# Open-base breakdown of a bipolar transistor

Dear colleague,

The open-base breakdown voltage of your transistor lies below its open-emitter breakdown voltage because holes made by impact ionisation in the collector junction act as base current, and the transistor amplifies them. The derivation below turns this into a formula. It also separates two voltages that differ by the emitter–base drop: the collector–base voltage, which drives the ionisation, and the collector–emitter voltage, which you read at the terminals.

## Conventions and premises

Take an npn transistor. The currents $I_C$ and $I_B$ are positive into the collector and base, and $I_E$ is positive out of the emitter. Charge conservation in the steady state then reads

$$I_E=I_C+I_B .$$

Write $V=V_{CB}>0$ for the reverse bias of the collector junction. The model rests on six premises.

1. **Voltages.** Series resistances are left out and the temperature $T$ is constant, so $V_{CE}=V+V_{BE}$.
2. **Transport.** A fraction $\alpha$ of the emitter current, with $0<\alpha<1$, arrives as electrons at the base edge of the collector depletion layer. It depends neither on current nor on voltage.
3. **Leakage.** Thermal generation in the base supplies a further electron current $I_0>0$ at the same edge. It is independent of $V$ when $V$ is many times $k_BT/q$, with $q$ the elementary charge.
4. **Multiplication.** An electron current $J$ entering the depletion layer from the base leaves it at the collector side as $MJ$. The factor $M\ge 1$ is a function of $V$ and does not depend on current. No holes enter from the collector, and thermal generation inside the layer is left out.
5. **Miller's formula.** With a constant exponent $n>0$ and a voltage $B$,
$$M(V)=\frac{1}{1-(V/B)^n},\qquad 0\le V<B .$$
6. **Emitter junction.** In forward operation $\alpha I_E=I_S\,e^{V_{BE}/V_T}$, with $V_T=k_BT/q$ and a constant $I_S$.

Note that $I_0$ is the leakage before multiplication. With the emitter open, $I_E=0$, the collector current is $MI_0$. This is the leakage you would measure at the bias $V$. It diverges as $V\to B$, so the voltage in Miller's formula is the open-emitter breakdown voltage:

$$B=BV_{CBO}.$$

## The collector current

By premises 2 and 3, the electron current entering the depletion layer is

$$J=\alpha I_E+I_0 .$$

By premise 4, the current at the collector edge is carried by electrons, so

$$I_C=MJ=M(\alpha I_E+I_0).$$

Insert $I_E=I_C+I_B$ and collect the terms in $I_C$:

$$I_C(1-\alpha M)=M(\alpha I_B+I_0).$$

For $\alpha M\ne1$ this gives

$$I_C=\frac{M(\alpha I_B+I_0)}{1-\alpha M}.$$

At $M=1$ the derivative with respect to base current is

$$\beta\equiv\left.\frac{\partial I_C}{\partial I_B}\right|_{M=1}=\frac{\alpha}{1-\alpha}.$$

The $\beta$ in everything that follows is therefore the gain without multiplication. Adding 1 to both sides gives two forms needed below:

$$1-\alpha=\frac{1}{1+\beta},\qquad \alpha=\frac{\beta}{1+\beta}.$$

Now open the base. With $I_B=0$,

$$I_C=I_E=\frac{MI_0}{1-\alpha M}.$$

As $\alpha M$ approaches 1 from below, the numerator stays positive and the denominator tends to zero. The current diverges at

$$\alpha M=1\quad\Longleftrightarrow\quad M=\frac{1+\beta}{\beta}\quad\Longleftrightarrow\quad M-1=\frac1\beta .$$

For $\alpha M>1$ the formula returns a negative current, which contradicts the forward emitter injection of premise 6. At $\alpha M=1$ the equation for $I_C$ becomes $0=MI_0$, which has no solution. A steady open-base state thus requires $\alpha M<1$.

## The same condition as a hole balance

The total current through the depletion layer is the same at both of its edges. It equals $MJ$ at the collector edge. At the base edge electrons carry $J$, so holes carry the remaining $(M-1)J$ into the base.

Charge conservation with $I_B=0$ gives $I_E=MJ=J+(M-1)J$. Replacing the first $J$ by $\alpha I_E+I_0$ and rearranging,

$$(M-1)J+I_0=(1-\alpha)I_E .$$

On the left are the holes delivered by ionisation and those left behind by thermal generation. On the right is the current that consumes holes, through recombination in the base and injection into the emitter.

Since $\alpha I_E=J-I_0$, the right-hand side equals $(J-I_0)/\beta$. Define

$$g=\beta(M-1).$$

Multiplying the balance by $\beta$ gives $gJ+\beta I_0=J-I_0$, hence

$$J=\frac{(1+\beta)I_0}{1-g}=(1+\beta)I_0\,(1+g+g^2+\cdots),\qquad g<1 .$$

The quantity $g$ is the gain of a feedback loop. One unit of hole current into the base sustains $\beta$ units of electron current into the collector junction, and these return $\beta(M-1)$ units of hole current. The series sums the successive rounds, and it diverges at $g=1$, which is again $M-1=1/\beta$.

The two forms agree because

$$1-\alpha M=\frac{1+\beta-\beta M}{1+\beta}=\frac{1-g}{1+\beta}.$$

## What happens at and beyond the threshold

The absence of a steady state does not by itself say how the current evolves. A charge-control model supplies that step.

Let $Q$ be the excess hole charge in the base and $\tau$ a constant transit time, so that the injected electron current reaching the collector junction is $Q/\tau$. The hole loss is then $Q/(\beta\tau)$, in agreement with the ratio $(1-\alpha)/\alpha=1/\beta$ used above. Let $M$ respond without delay, leave out changes of the depletion charge at the emitter junction, and hold $V$ fixed by adjusting $V_{CE}$ as $V_{BE}$ moves.

The open-base hole balance becomes

$$\frac{dQ}{dt}=(M-1)\left(\frac Q\tau+I_0\right)+I_0-\frac{Q}{\beta\tau}.$$

Collecting terms,

$$\frac{dQ}{dt}=MI_0+\lambda Q,\qquad \lambda=\frac{g-1}{\beta\tau}.$$

For $\lambda\neq0$ and initial charge $Q_0$, the solution is

$$Q(t)=Q_0e^{\lambda t}+MI_0\,\frac{e^{\lambda t}-1}{\lambda}.$$

There are three cases.

- For $g<1$, $\lambda$ is negative and $Q$ relaxes to the finite value $MI_0/|\lambda|$.
- For $g=1$, the limit $\lambda\to0$ gives $Q=Q_0+MI_0t$, which grows linearly.
- For $g>1$, $Q$ grows exponentially.

Within this model, $g=1$ separates a bounded current from an unbounded one. This justifies calling it the breakdown condition.

## The critical collector–base voltage

Miller's $M$ rises continuously and monotonically from 1 at $V=0$ towards infinity as $V\to BV_{CBO}$. It therefore takes the value $1/\alpha>1$ at a single voltage $V^*$. There

$$1-\left(\frac{V^*}{BV_{CBO}}\right)^n=\frac1M=\alpha ,$$

so that

$$\left(\frac{V^*}{BV_{CBO}}\right)^n=1-\alpha=\frac1{1+\beta}.$$

Taking the positive $n$th root gives the central result:

$$\boxed{V^*=BV_{CBO}\,(1+\beta)^{-1/n}}$$

Because $1+\beta>1$, $V^*$ lies below $BV_{CBO}$.

Two logarithmic derivatives tell you how input errors propagate:

$$\frac{\partial\ln V^*}{\partial\ln\beta}=-\frac{\beta}{n(1+\beta)},\qquad
\frac{\partial\ln V^*}{\partial\ln n}=\frac{\ln(1+\beta)}{n}.$$

The ratio of their magnitudes is $(1+\beta)\ln(1+\beta)/\beta$. This exceeds 1 for every $\beta>0$, because $\ln(1+\beta)>\beta/(1+\beta)$. A given small relative error in $n$ thus shifts $V^*$ more than the same relative error in $\beta$.

## From the junction to your terminals

Your instrument applies $V_{CE}$, and it reads a breakdown voltage at some finite current $I=I_C=I_E$. Both facts can be built in without approximation within the premises.

Divide the open-base relation $I=M(\alpha I+I_0)$ by $MI$:

$$\frac1M=\alpha+\frac{I_0}{I}.$$

Miller's formula turns this into

$$V(I)=BV_{CBO}\left(\frac1{1+\beta}-\frac{I_0}{I}\right)^{1/n},\qquad I>(1+\beta)I_0 .$$

Premise 6 gives $V_{BE}=V_T\ln(\alpha I/I_S)$. The terminal breakdown voltage at the test current $I$ is the sum

$$\boxed{BV_{CEO}(I)=BV_{CBO}\left(\frac1{1+\beta}-\frac{I_0}{I}\right)^{1/n}+V_T\ln\frac{\alpha I}{I_S}}$$

For $I\gg(1+\beta)I_0$ the first term tends to $V^*$, and

$$BV_{CEO}\simeq BV_{CBO}(1+\beta)^{-1/n}+V_{BE}.$$

If also $V_{BE}\ll V^*$, the second term can be dropped, which leaves the compact relation

$$BV_{CEO}\simeq BV_{CBO}(1+\beta)^{-1/n}.$$

The compact relation thus needs two conditions: a test current far above the unmultiplied open-base leakage $(1+\beta)I_0$, and a critical collector–base voltage far above $V_{BE}$.

The slope of the open-base characteristic follows by differentiation:

$$\frac{dV_{CE}}{dI}=\frac{V(I)}{n}\,\frac{I_0/I^2}{1/(1+\beta)-I_0/I}+\frac{V_T}{I}.$$

Both terms are positive, so with constant $\beta$ the voltage rises with current and the characteristic does not fold back. As $I\to\infty$, $V$ approaches $V^*$ while $V_{BE}$ grows logarithmically. The divergence of the current belongs to the collector–base voltage, and a terminal value of $BV_{CEO}$ needs its test current stated beside it.

## A way to measure the threshold with the base connected

You can locate the same operating point without opening the base. Force a constant emitter current $I_E$ and sweep $V_{CB}$. Charge conservation gives

$$I_B=I_E-M(\alpha I_E+I_0)=(1-\alpha M)I_E-MI_0 .$$

As $M$ rises, the base current falls and changes sign where

$$\frac1M=\alpha+\frac{I_0}{I_E}.$$

This is the open-base condition with $I=I_E$. The value of $V_{CB}$ at the zero of $I_B$ is therefore $V(I_E)$, free of the emitter–base drop. For $I_E\gg(1+\beta)I_0$ it yields $V^*$, and the exponent follows from

$$n=\frac{\ln(1+\beta)}{\ln(BV_{CBO}/V^*)}.$$

If you put $V_{CE}$ in place of $V^*$ here, with $V^*<V_{CE}<BV_{CBO}$, the denominator shrinks and the extracted exponent comes out too large.

## Numbers for your SiGe HBT

The given data are $\beta=$ 500 and $BV_{CBO}=$ 5.5 V. The remaining inputs are assumed model parameters:

- Miller exponent $n=$ 4
- temperature $T=$ 300 K
- unmultiplied leakage $I_0=$ 10⁻¹² A
- emitter-junction constant $I_S=$ 10⁻¹⁷ A
- test current $I=$ 10⁻⁵ A

The results below therefore belong to this model transistor.

**Threshold.** Breakdown needs $M=1+1/\beta=$ 1.0020. An excess multiplication of 0.200 % closes the feedback loop.

**Collector–base voltage.** The central result gives $V^*=$ 1.16 V, which is 21.1 % of $BV_{CBO}$. The unmultiplied open-base leakage $(1+\beta)I_0$ is 5.01 × 10⁻¹⁰ A, less than a thousandth of the test current. The finite-current formula accordingly gives $V(I)=$ 1.16 V, equal to $V^*$ to within one part in a thousand.

**Terminal voltage.** At the test current $V_{BE}=$ 0.714 V, so

$BV_{CEO}=V(I)+V_{BE}=$ **1.88 V**.

The emitter–base drop makes up 38.1 % of this reading, so the condition $V_{BE}\ll V^*$ is not met and the drop has to be kept. Raising the test current tenfold adds 59.5 mV.

The collector–base voltage levels off at $V^*$ as the test current grows, while the terminal voltage keeps rising by the logarithmic growth of $V_{BE}$. The plot shows $V(I)$ and $BV_{CEO}(I)$ against the test current, with $\beta=$ 500, $BV_{CBO}=$ 5.5 V, $n=$ 4, $T=$ 300 K, $I_0=$ 10⁻¹² A and $I_S=$ 10⁻¹⁷ A held fixed. Towards the left edge, where $I$ approaches the unmultiplied open-base leakage $(1+\beta)I_0$, both voltages drop steeply.

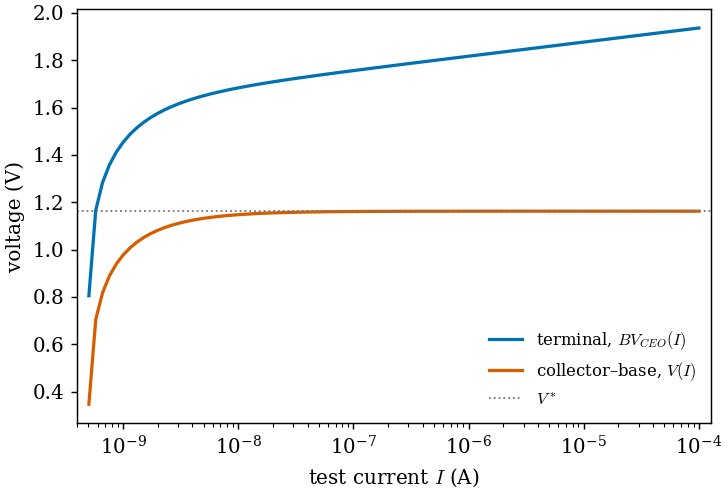

**Sensitivity.** To first order, a 1 % increase in $n$ raises $V^*$ by 1.55 %, while a 1 % increase in $\beta$ lowers it by 0.250 %.

**Extraction of the exponent.** Putting the terminal voltage in place of $V^*$ would return $n=$ 5.78 instead of the input value 4. Subtract $V_{BE}$ first, or use the zero of the base current at forced emitter current.